# Singlet ground state of two electrons at zero magnetic field

**Question.** Two electrons move in a real, spin-independent single-band Hamiltonian with local potentials. Show that the orbital ground state is nodeless, non-degenerate and symmetric under exchange, and that $J=E_T-E_S$ is strictly positive. Then find a positive lower bound on $J$ for a P donor pair in an isotropic effective-mass model.

## Premises and conventions

Let $x=(\mathbf r_1,\mathbf r_2)$ with each $\mathbf r_i\in\mathbb R^D$, and let $\Delta=\nabla_1^2+\nabla_2^2$.

**P1.** The Hamiltonian is
$$H=-\frac{\hbar^2}{2m}\Delta+U(x),\qquad U=V(\mathbf r_1)+V(\mathbf r_2)+W(\mathbf r_1-\mathbf r_2),$$
with $m>0$, $V$ and $W$ real, and $W(-\mathbf r)=W(\mathbf r)$. There is no vector potential and no spin operator.

**P2.** There is an open, connected set $\Omega\subset\mathbb R^{2D}$, mapped onto itself by $\mathbf r_1\leftrightarrow\mathbf r_2$, whose complement has measure zero. On every compact subset of $\Omega$ the potential $U$ is bounded. Singularities of $U$ may therefore lie outside $\Omega$, but they may not cut the configuration space into pieces.

**P3.** The energy form
$$\mathcal E[\psi]=\int\left(\frac{\hbar^2}{2m}|\nabla\psi|^2+U|\psi|^2\right)dx$$
is closed and bounded below on the functions with $\psi,\nabla\psi\in L^2$ and $\int|U||\psi|^2dx<\infty$, and $H$ is the self-adjoint operator it defines. The lowest point $E_0$ of the spectrum of $H$, with no exchange symmetry imposed, is isolated. An isolated point of the spectrum of a self-adjoint operator is an eigenvalue, so a ground state exists.

**P4.** The complete two-electron state is antisymmetric. The spin singlet is odd under exchange of the spins and the triplets are even. Hence $E_S$ is the infimum of $\mathcal E$ over normalised symmetric orbital functions, and $E_T$ is the infimum over normalised antisymmetric ones.

## Part (a): the modulus of a ground state is a ground state [4 marks]

Since $H$ is real, the real and imaginary parts of a ground state each satisfy $H\psi=E_0\psi$. At least one of them is non-zero, so a real normalised ground state $\psi$ exists. This is where the absence of a vector potential enters.

For real $\psi$, almost everywhere,
$$\nabla|\psi|=\operatorname{sgn}(\psi)\,\nabla\psi ,$$
where $\nabla\psi=0$ almost everywhere on the set $\psi=0$. Therefore $|\nabla|\psi||^2=|\nabla\psi|^2$ almost everywhere. The potential is local, so its term contains $|\psi|^2$ and is unchanged as well. Thus
$$\mathcal E[|\psi|]=\mathcal E[\psi]=E_0 .$$

Put $u=|\psi|$ and let $\mu_u$ be its spectral measure, so that
$$0=\mathcal E[u]-E_0\|u\|^2=\int(\lambda-E_0)\,d\mu_u(\lambda).$$
The integrand is non-negative on the spectrum. Hence $\mu_u$ is concentrated at $\lambda=E_0$, which means $Hu=E_0u$.

## Part (b): the ground state has no node in $\Omega$ [5 marks]

On $\Omega$ the eigenvalue equation reads
$$\Delta u=q\,u,\qquad q=\frac{2m}{\hbar^2}(U-E_0),$$
with $q$ locally bounded. By elliptic regularity $u$ and $\psi$ are continuous on $\Omega$.

Suppose $u(x_0)=0$ at some $x_0\in\Omega$. Choose a closed ball around $x_0$ inside $\Omega$ and a constant $M>0$ with $q\le M$ on it. Add an auxiliary coordinate $s$ and define
$$v(x,s)=u(x)\cos(\sqrt M\,s),\qquad |s|<\frac{\pi}{2\sqrt M}.$$
Then $v\ge0$ and, in the weak sense,
$$(\Delta+\partial_s^2)v=(q-M)\,v\le0 .$$
So $v$ is superharmonic, and its value at a point is at least its mean over any small ball centred there:
$$0=v(x_0,0)\ \ge\ \text{mean of }v\ \ge\ 0 .$$
A continuous non-negative function with zero mean vanishes on the whole ball. Setting $s=0$ gives $u=0$ in a neighbourhood of $x_0$.

The zero set of $u$ in $\Omega$ is therefore open. By continuity it is also closed in $\Omega$. Since $\Omega$ is connected, the zero set is either empty or all of $\Omega$. The second case would give $\|u\|=0$, contrary to normalisation. Hence $|\psi|>0$ throughout $\Omega$, and the continuous function $\psi$ has one sign there.

## Part (c): the ground state is unique [2 marks]

If the ground level were degenerate, it would contain two orthogonal, non-zero real functions $\psi_a,\psi_b$. By part (b) each has one sign on $\Omega$, so $\psi_a\psi_b$ has one sign and no zero there. Then $\int\psi_a\psi_b\,dx\ne0$, which contradicts orthogonality. The ground state is unique up to a factor. Call it $\psi_0$ and choose $\psi_0>0$.

## Part (d): the ground state is symmetric [2 marks]

Let $(\Pi\psi)(\mathbf r_1,\mathbf r_2)=\psi(\mathbf r_2,\mathbf r_1)$. By P1, $\Pi$ commutes with $H$, so $\Pi\psi_0$ is again a ground state. By uniqueness $\Pi\psi_0=c\,\psi_0$, and $\Pi^2=1$ gives $c=\pm1$. Both $\psi_0$ and $\Pi\psi_0$ are positive on $\Omega$, so $c=+1$. The symmetric function $\psi_0$ pairs with the spin singlet, and
$$E_S=E_0 .$$

## Part (e): strict inequality [3 marks]

Let $\Phi$ be normalised and antisymmetric. Exchanging the integration variables gives
$$\int\psi_0\Phi\,dx=-\int\psi_0\Phi\,dx=0 .$$
Since $E_0$ is isolated and non-degenerate, there is a gap $G>0$ such that the spectrum on the orthogonal complement of $\psi_0$ starts at or above $E_0+G$. Hence $\mathcal E[\Phi]\ge E_0+G$ for every such $\Phi$, and
$$\boxed{J=E_T-E_S\ \ge\ G\ >\ 0 .}$$
This holds under P1 to P4. It does not require $E_T$ to be attained by a bound state.

## Part (f): a P donor pair [9 marks]

**Model.** The donors are fixed unit point charges at $\mathbf A$ and $\mathbf B$, a distance $R=$ 1 nm apart. The electrons have an assumed isotropic mass $m=$ 0.2 $m_e$ and an assumed relative permittivity $\varepsilon_r=$ 12. The results below belong to this model. Its units are
$$a_B=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m e^2}=3.18\ \text{nm},\qquad E_B=\frac{\hbar^2}{m a_B^2}=37.8\ \text{meV}.$$
In these units
$$H=\sum_{i=1}^2\left[-\tfrac12\nabla_i^2-\frac1{|\mathbf r_i-\mathbf A|}-\frac1{|\mathbf r_i-\mathbf B|}\right]+\frac1{|\mathbf r_1-\mathbf r_2|}.$$
The donor–donor repulsion is a constant that cancels in $J$ and is omitted.

**The premises hold.** The potential is singular on the subspaces $\mathbf r_i=\mathbf A$, $\mathbf r_i=\mathbf B$ and $\mathbf r_1=\mathbf r_2$ of $\mathbb R^6$, each of dimension 3. Let $\Omega$ be their complement. Two points $p,p'$ of $\Omega$ can be joined through a third point $c$ by two straight segments. A segment from $p$ to $c$ meets a singular subspace only if $c$ lies in the affine span of $p$ and that subspace, which has dimension 4 and measure zero. The same holds for $p'$, so a suitable $c$ exists and $\Omega$ is connected.

For Coulomb potentials in three dimensions the form is closed and bounded below by Kato's theorem. Zhislin's theorem states that $N$ electrons in the field of fixed positive point charges of total charge $Z$ have discrete eigenvalues below the continuum if $N<Z+1$. Here $N=Z=2$, so $E_0$ is isolated.

**Lower bound on $E_T$.** Define $h_A=-\frac12\nabla^2-2/|\mathbf r-\mathbf A|$ and $h_B$ likewise. The one-electron part of $H$ is the sum over both electrons of $\frac12h_A+\frac12h_B$.

The operator $h_A$ is hydrogenic with nuclear charge 2 and has levels $-2/n^2$. Its ground state $\varphi_A$ has energy $-2$, and the rest of its spectrum lies at or above $-\frac12$. With $P$ the projector on $\varphi_A$,
$$h_A\ \ge\ -\tfrac12-\tfrac32P .$$
Let $P_i$ act on electron $i$. For antisymmetric $\Phi$, $P_1P_2\Phi=0$, because $\varphi_A(\mathbf r_1)\varphi_A(\mathbf r_2)$ is symmetric. Since $P_1$ and $P_2$ commute, $P_1+P_2-P_1P_2$ is a projector, so
$$\langle P_1+P_2\rangle=\langle P_1+P_2-P_1P_2\rangle\le1 .$$
Therefore
$$\langle h_A(1)+h_A(2)\rangle\ \ge\ -1-\tfrac32=-\tfrac52 .$$
The same bound holds for $h_B$. Averaging the two bounds and using $1/|\mathbf r_1-\mathbf r_2|>0$ gives
$$E_T\ge-\tfrac52\,E_B .$$

**Upper bound on $E_S$.** Take the symmetric trial function $\phi(\mathbf r_1)\phi(\mathbf r_2)$ with
$$\phi(\mathbf r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},$$
where $r$ is measured from the midpoint of the pair. Each donor is at distance $d=R/(2a_B)=$ 0.157 from that point.

- The kinetic energy per electron is
$$\tfrac12\int_0^\infty4\pi r^2(\phi')^2dr=\tfrac12\zeta^2 .$$
- By Newton's shell theorem, the mean inverse distance from one electron to one donor is
$$w(d)=\frac{4\zeta^3}{d}\int_0^d r^2e^{-2\zeta r}dr+4\zeta^3\int_d^\infty re^{-2\zeta r}dr=\frac1d-e^{-2\zeta d}\left(\frac1d+\zeta\right).$$
- The electron repulsion is the average of $w$ over the second electron:
$$\int_0^\infty4\zeta^3r^2e^{-2\zeta r}\,w(r)\,dr=\zeta-\frac{\zeta}{4}-\frac{\zeta}{8}=\frac58\zeta .$$

With two electrons and four electron–donor attractions, the trial energy in units of $E_B$ is
$$\epsilon(\zeta)=\zeta^2-4\left[\frac1d-e^{-2\zeta d}\left(\frac1d+\zeta\right)\right]+\frac58\zeta .$$
Setting $\epsilon'(\zeta)=0$ gives
$$2\zeta+\tfrac58=4(1+2\zeta d)\,e^{-2\zeta d}.$$
The left side increases with $\zeta$ and the right side decreases, so the root is unique and is the minimum. It is $\zeta=$ 1.52, with $\epsilon=$ −2.636. By the variational principle $E_S\le\epsilon E_B$.

**Result.** Subtracting the upper bound on $E_S$ from the lower bound on $E_T$,
$$J\ \ge\ \left(-\tfrac52-\epsilon\right)E_B=5.13\ \text{meV}>0 .$$
For this model donor pair the singlet therefore lies at least 5.13 meV below every triplet state.

Subtracting the upper bound on $E_S$ from the lower bound on $E_T$ is repeated in the figure for other separations $R$, with $m=$ 0.2 $m_e$ and $\varepsilon_r=$ 12 held fixed and $\zeta$ optimised at each $R$. The resulting lower bound on $J$ falls as the donors move apart and crosses zero at a separation larger than the 1 nm used here. Beyond the crossing this estimate no longer fixes the sign, but $J$ itself remains positive by part (e).

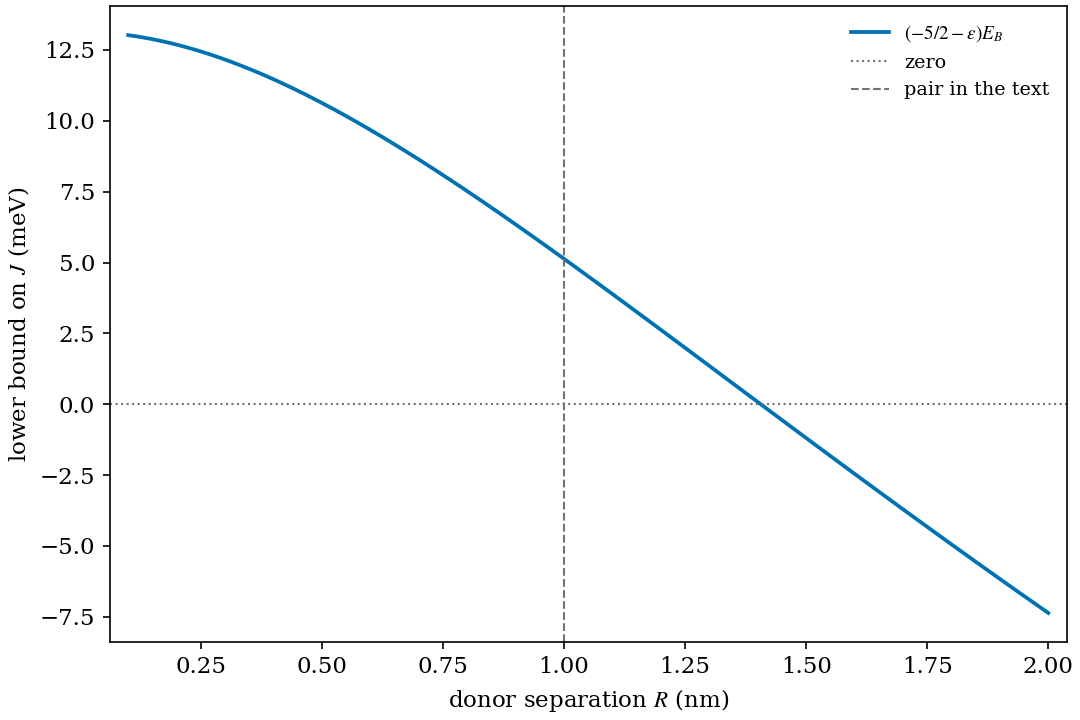

